Conditional phase rate of an exchange-coupled donor pair

1. Statement

Two electron spins have the Hamiltonian

H = J(S₁·S₂ − 1/4) + ε₁S₁ᶻ + ε₂S₂ᶻ.  (1)

The spin operators are dimensionless, with Sᶻ = +1/2 for ↑ and −1/2 for ↓. The exchange J and the Zeeman splittings ε₁, ε₂ are real energies and may depend on time. Their mean is ε = (ε₁ + ε₂)/2, and their difference Δ = ε₁ − ε₂ is called the gradient. Matrices are written in the order ↑↑, ↑↓, ↓↑, ↓↓, with the first arrow for spin 1. The state ↑ is logical 0, and the controlled-Z gate is CZ = diag(1, 1, 1, −1).

For a pair of ³¹P donors, the model gives both electrons a common splitting ε₀ and couples electron k to a nuclear spin 1/2 at its own site through the term AₖSₖᶻIₖᶻ, with Aₖ > 0. The nuclear projections mₖ = ±1/2 are then conserved. In a definite nuclear configuration, (1) holds with

εₖ = ε₀ + Aₖmₖ,  Δ = A₁m₁ − A₂m₂.  (2)

Thus |Δ| = (A₁ + A₂)/2 for antiparallel nuclei and |A₁ − A₂|/2 for parallel nuclei.

The dressed levels are the instantaneous eigenvalues of (1). Each carries the label of the product state that its eigenvector becomes as J → 0 at fixed Δ ≠ 0. At Δ = 0 the labels ↑↓ and ↓↑ may be assigned either way round.

Level identity. For every J, ε and Δ,

E(↑↑) + E(↓↓) − E(↑↓) − E(↓↑) = J.  (3)

Adiabatic gate. Let J be raised from zero and returned to zero during 0 ≤ t ≤ T, while Δ stays away from zero. In the adiabatic limit the propagator U is, up to a global phase and a z rotation of each spin,

diag(1, 1, 1, exp(−iθ)),  θ = (1/ħ) ∫₀ᵀ J dt.  (4)

The conditional phase therefore accumulates at the rate J/ħ for every such gradient. The pulse is a CZ, up to local z phases, when θ = π or another odd multiple of π.

Pulse of any speed. Let P = |U₃₂|² be the probability that the pulse turns ↑↓ into ↓↑. For P < 1,

U₁₁U₄₄/(U₂₂U₃₃) = exp(−iθ)/(1 − P).  (5)

2. The conditional phase of a diagonal gate

Both derivations use the following reduction. Write a diagonal unitary matrix as

U = diag(exp(−iφ₁), exp(−iφ₂), exp(−iφ₃), exp(−iφ₄)),

and define

α₁ = φ₃ − φ₁,  α₂ = φ₂ − φ₁,  Φ = φ₁ + φ₄ − φ₂ − φ₃.

Since φ₁ + α₁ + α₂ + Φ = φ₄, comparison of the four entries gives

U = exp(−iφ₁) [diag(1, exp(−iα₁)) ⊗ diag(1, exp(−iα₂))] diag(1, 1, 1, exp(−iΦ)).  (6)

The bracket is a z rotation of each spin, apart from a global phase. A further z rotation of spin 1 adds one amount to φ₁ and φ₂ and another to φ₃ and φ₄, and both cancel in Φ. The same holds for spin 2, with the pairs φ₁, φ₃ and φ₂, φ₄. Hence the conditional phase Φ is unchanged by local z rotations, and Φ = π modulo 2π is necessary and sufficient for a diagonal gate to be a CZ up to local z phases.

3. First derivation: dressed states and their phases

The levels. In terms of raising and lowering operators,

S₁·S₂ = S₁ᶻS₂ᶻ + (S₁⁺S₂⁻ + S₁⁻S₂⁺)/2.

On ↑↑ and ↓↓ the first term gives 1/4 and the second gives zero, so the exchange term of (1) vanishes on them. They are eigenstates at every J, with

E(↑↑) = ε,  E(↓↓) = −ε.  (7)

On ↑↓ and ↓↑ the first term gives −1/4, and the second interchanges the two states with amplitude 1/2. Call this pair the odd subspace. With Pauli matrices σˣ, σᶻ acting on it, its block of H is

H_o = −J/2 + (Δσᶻ + Jσˣ)/2.  (8)

The matrix Δσᶻ + Jσˣ is traceless, and its square is Ω² times the unit matrix, where Ω = √(Δ² + J²). Its eigenvalues are therefore ±Ω. Number the spins so that Δ ≥ 0. Then

E(↑↓) = (−J + Ω)/2,  E(↓↑) = (−J − Ω)/2,  (9)

which become +Δ/2 and −Δ/2 at J = 0, as the labels require. The levels (7) add up to zero and the levels (9) add up to −J. Their difference is J, which proves (3). The gradient enters through Ω, and Ω moves the two odd levels by equal and opposite amounts.

The eigenvectors. For the pulse, take Δ(t) > 0, let J and Δ be twice continuously differentiable, and let J and J′ vanish at t = 0 and t = T. A prime denotes a time derivative. Define the mixing angle by β = arctan(J/Δ), so that Δ = Ω cos β and J = Ω sin β. The eigenvectors belonging to E(↑↓) and E(↓↑) are, in that order,

|+⟩ = cos(β/2)|↑↓⟩ + sin(β/2)|↓↑⟩,
|−⟩ = −sin(β/2)|↑↓⟩ + cos(β/2)|↓↑⟩.

At both ends of the pulse β = β′ = 0, and these vectors are the product states. Their derivatives are

|+⟩′ = (β′/2)|−⟩,  |−⟩′ = −(β′/2)|+⟩.

Each derivative is orthogonal to its own vector, so no geometric phase arises in this basis.

The evolution. Let φ₊(t) and φ₋(t) be the integrals of E(↑↓)/ħ and E(↓↑)/ħ from 0 to t, and expand an odd state as

|ψ⟩ = a₊ exp(−iφ₊)|+⟩ + a₋ exp(−iφ₋)|−⟩.

Insert this in iħ|ψ⟩′ = H|ψ⟩ and project on the two eigenvectors. The energy terms cancel and leave

a₊′ = (β′/2) exp(iλ) a₋,  a₋′ = −(β′/2) exp(−iλ) a₊,  (10)

where λ = φ₊ − φ₋ and λ′ = Ω/ħ. Introduce η = (ħ/Ω)(β′/2). The second equation of (10) becomes

a₋′ = −iη a₊ [exp(−iλ)]′.

Integrate by parts. The boundary terms vanish because η = 0 at both ends, so

a₋(T) − a₋(0) = i ∫₀ᵀ exp(−iλ)(η′a₊ + ηa₊′) dt.

Normalisation gives |a₊| ≤ 1 and |a₋| ≤ 1, and (10) then gives |a₊′| ≤ |β′|/2. The same steps apply to the first equation of (10). Consequently

|a±(T) − a±(0)| ≤ K,  K = ∫₀ᵀ (|η′| + |ηβ′|/2) dt.  (11)

Starting from a₊ = 1 and a₋ = 0, this yields P ≤ K².

To take the adiabatic limit at fixed area, put J(t) = (ħθ/T) f(t/T), where f is a fixed shape of unit area on the interval from 0 to 1. Let Δ be a fixed positive function of t/T. As T grows, β is of order T⁻¹, β′ and η are of order T⁻², and η′ is of order T⁻³. Hence K is of order T⁻² and tends to zero.

The gate. By (11), every element of U differs by at most K from that of the diagonal matrix whose phases φ₁, …, φ₄ are the time integrals of the four levels divided by ħ. For that matrix, (3) gives

Φ = (1/ħ) ∫₀ᵀ [E(↑↑) + E(↓↓) − E(↑↓) − E(↓↑)] dt = θ.

With (6) this proves (4). The levels (7) and (9) also fix the local phases:

α₁ = −(1/ħ) ∫₀ᵀ ε₁ dt − θ/2 − κ,
α₂ = −(1/ħ) ∫₀ᵀ ε₂ dt − θ/2 + κ,
κ = (1/2ħ) ∫₀ᵀ (Ω − Δ) dt.  (12)

The first term of each line is the free precession. The other two are caused by the exchange, and κ carries their dependence on the gradient.

4. Second derivation: symmetry, traces and determinants

This route uses no eigenvector and no formula for an individual level.

The symmetry. The scalar S₁·S₂ commutes with every component of the total spin, and the Zeeman terms commute with its z component M = S₁ᶻ + S₂ᶻ. So H commutes with M at all times, and also with the parity

Q = 2(S₁ᶻ + S₂ᶻ)² − 1 = 4S₁ᶻS₂ᶻ.

This operator is +1 on the even subspace, spanned by ↑↑ and ↓↓, and −1 on the odd subspace. Both H and U split into an even and an odd block, written H_e, H_o and U_e, U_o, and

Tr(QH) = Tr H_e − Tr H_o.

The trace. The trace of a product of an operator on spin 1 and an operator on spin 2 is the product of their single-spin traces, written tr. For spin 1/2, tr Sᵃ = 0 and tr(SᵃSᵇ) = δₐᵦ/2, where a and b run over x, y, z. Therefore

Tr Q = 4(tr Sᶻ)² = 0,
Tr(QS₁ᶻ) = Tr(QS₂ᶻ) = 4 tr(SᶻSᶻ) tr Sᶻ = 0,
Tr(Q S₁·S₂) = 4 Σₐ [tr(SᶻSᵃ)]² = 1.

Applied to (1), these give

Tr H_e − Tr H_o = J.  (13)

The trace of a block is the sum of its eigenvalues. The even block holds E(↑↑) and E(↓↓), and the odd block holds E(↑↓) and E(↓↑), so (13) is the level identity (3). The splittings drop out because each acts on a single spin, and the trace over the other spin vanishes.

The determinants. Jacobi's formula states that an invertible differentiable matrix W obeys

(det W)′ = det W · Tr(W′W⁻¹).

Each block of the propagator is unitary, hence invertible, and obeys the Schrödinger equation with its own block of H. Thus

(det U_e)′ = −(i/ħ)(Tr H_e) det U_e,
(det U_o)′ = −(i/ħ)(Tr H_o) det U_o.

These are scalar equations, and they hold whether or not the Hamiltonians at different times commute. By (13), the ratio D = det U_e/det U_o satisfies D′ = −(i/ħ)JD, with D(0) = 1. Its value at the end of the pulse is

det U_e/det U_o = exp(−iθ).  (14)

From determinants to matrix elements. The states ↑↑ and ↓↓ have different M, so U_e is diagonal and det U_e = U₁₁U₄₄. The inverse of the two-by-two block U_o has the upper left element U₃₃/det U_o by the cofactor rule. Unitarity makes the same element equal to the complex conjugate U₂₂*. Hence U₃₃ = U₂₂* det U_o, and

U₂₂U₃₃ = |U₂₂|² det U_o = (1 − P) det U_o.

The last step uses the normalisation of the first column of U_o. Substitution in (14) proves (5).

The gate. If P = 0, the matrix U is diagonal and the left side of (5) is exp(−iΦ). Then Φ = θ modulo 2π, and (6) gives (4).

It remains to show that P vanishes for a slow pulse. The diagonal elements of H_o differ by Δ, and the two eigenvalues of a Hermitian two-by-two matrix enclose its diagonal elements. The gap in the odd block is therefore at least |Δ|. The adiabatic theorem states that the population transferred between eigenstates tends to zero as T → ∞, provided the gap has a positive lower bound and the first two derivatives of H with respect to t/T stay bounded. With J = 0 at both ends, the initial and final eigenstates are the product states. So P → 0 under these conditions, and (4) follows.

A pulse with 0 < P < 1 and θ = π can be corrected with the z rotations that (6) assigns to the phases of its diagonal elements. By (5), the corrected matrix V has the diagonal 1, √(1 − P), √(1 − P), −1. Its overlap with the target gate is

|Tr(CZ·V)|/4 = [1 + √(1 − P)]/2.  (15)

5. What each route assumes

Both routes assume a closed system of two spins 1/2, with both Zeeman terms along the same axis. For the donors this includes the hyperfine term in the form AₖSₖᶻIₖᶻ and a definite nuclear configuration. Neither route expands in J/Δ or in Δ/J.

The first route uses the explicit block (8). Its proof of (3) needs nothing further. Its proof of (4) needs a gradient that keeps its sign, a twice continuously differentiable pulse with J = J′ = 0 at both ends, and the limit K → 0. In return it supplies the individual levels, the local phases (12), and the bound P ≤ K² at finite duration.

The second route uses the conservation of M, the trace (13) and unitarity. Equations (5) and (14) hold for piecewise continuous J, ε₁ and ε₂, since (14) can be multiplied over successive intervals. Sudden steps and a gradient that changes sign are thus included. This route leaves the local phases and P undetermined. The adiabatic limit, with Δ staying away from zero and the other conditions of Section 4, is one sufficient condition for P → 0.

The second route also covers an exchange of the form J⊥(S₁ˣS₂ˣ + S₁ʸS₂ʸ) + J∥S₁ᶻS₂ᶻ. This conserves M, and its transverse part has zero trace with Q. Equations (3) and (5) then hold with J∥ in place of J, in (3) and in the integral θ.

Two pulses show how the condition P = 0 is separate from the condition θ = π.

With Δ = 0 throughout, the blocks (8) at different times commute, and

U_o = exp(iθ/2)[cos(θ/2) − iσˣ sin(θ/2)].

At θ = π this equals σˣ, so P = 1 and the spins are swapped. The level identity holds, but the gate is no CZ.

With constant Δ and a rectangular pulse of height J, exponentiation of (8) gives

U_o = exp(iJT/2ħ)[cos(ΩT/2ħ) − i sin(ΩT/2ħ)(Δσᶻ + Jσˣ)/Ω],

P = (J/Ω)² sin²(ΩT/2ħ).

For JT = πħ, this probability vanishes when Ω/J is twice a positive integer n, that is, when

J = |Δ|/√(4n² − 1),  T = πħ/J.  (16)

By (5), such a pulse is a CZ up to local z phases, although it is switched suddenly.

6. A model donor pair

Take the assumed parameters ε₀/h = 30 GHz, A₁/h = 120 MHz and A₂/h = 100 MHz, constant in time. All the numbers below belong to this model. Apply the pulse

J(t) = J₀ sin²(πt/T),  T = 250 ns.

Its area is θ = J₀T/(2ħ), so θ = π requires J₀ = h/T. This gives J₀/h = 4 MHz for every nuclear configuration.

In the table, the antiparallel configuration has m₁ = +1/2 and m₂ = −1/2, and the parallel one has m₁ = m₂ = +1/2. The levels are those of (9) at the peak of the pulse. The combination (3) is formed from the four eigenvalues of the full matrix (1). The last two rows follow from (12) and (11).

Quantity | antiparallel | parallel
Δ/h (MHz) | 110.0 | 10.0
E(↑↓)/h (MHz) | 53.036 | 3.385
E(↓↑)/h (MHz) | -57.036 | -7.385
Combination (3) divided by h (MHz) | 4.000 | 4.000
κ (rad) | 0.0214 | 0.229
Upper bound K² on P | 1.8 × 10⁻⁶ | 0.027

The two configurations share the conditional phase. The parallel one has the larger κ, so it needs different z corrections, and it has the larger bound on P.

Compared with their values ±Δ/2 without exchange, the two odd levels (9) are lowered by unequal amounts, plotted against the gradient at the peak of the pulse, J₀/h = 4 MHz. At small gradient ↓↑ takes almost the whole shift and at large gradient each level takes half, but the sum, which is the combination (3), is always J₀. The difference Ω − Δ between the two shifts, which determines κ, is much larger at the marked gradient of the parallel nuclei than at that of the antiparallel ones.

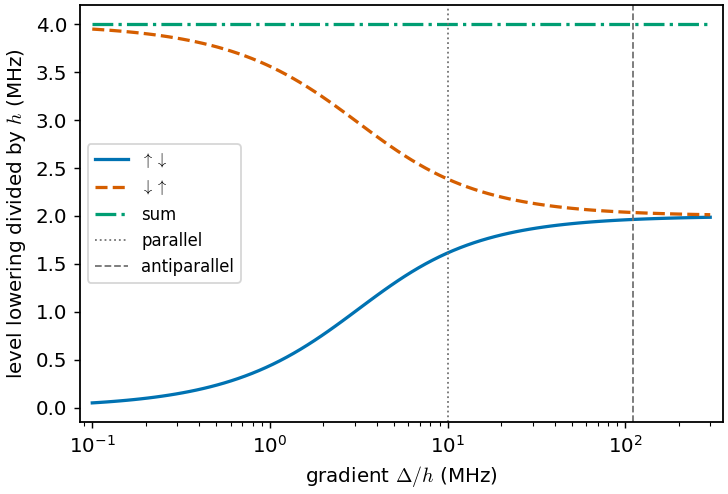

For this pulse J/Δ = (h/(ΔT)) sin²(πt/T). When (11) and (12) are written in the variable t/T, both K and κ depend on the gradient and the duration through the product ΔT alone. The parallel configuration therefore reaches the bound of the antiparallel one when its pulse is lengthened by the ratio of the gradients, to 2750 ns.

The rectangular pulse (16) with n = 1 has P = 0 at J/h = 63.5 MHz and T = 7.87 ns for antiparallel nuclei. For parallel nuclei it has P = 0 at J/h = 5.77 MHz and T = 86.6 ns. Both pulses have the area θ = π.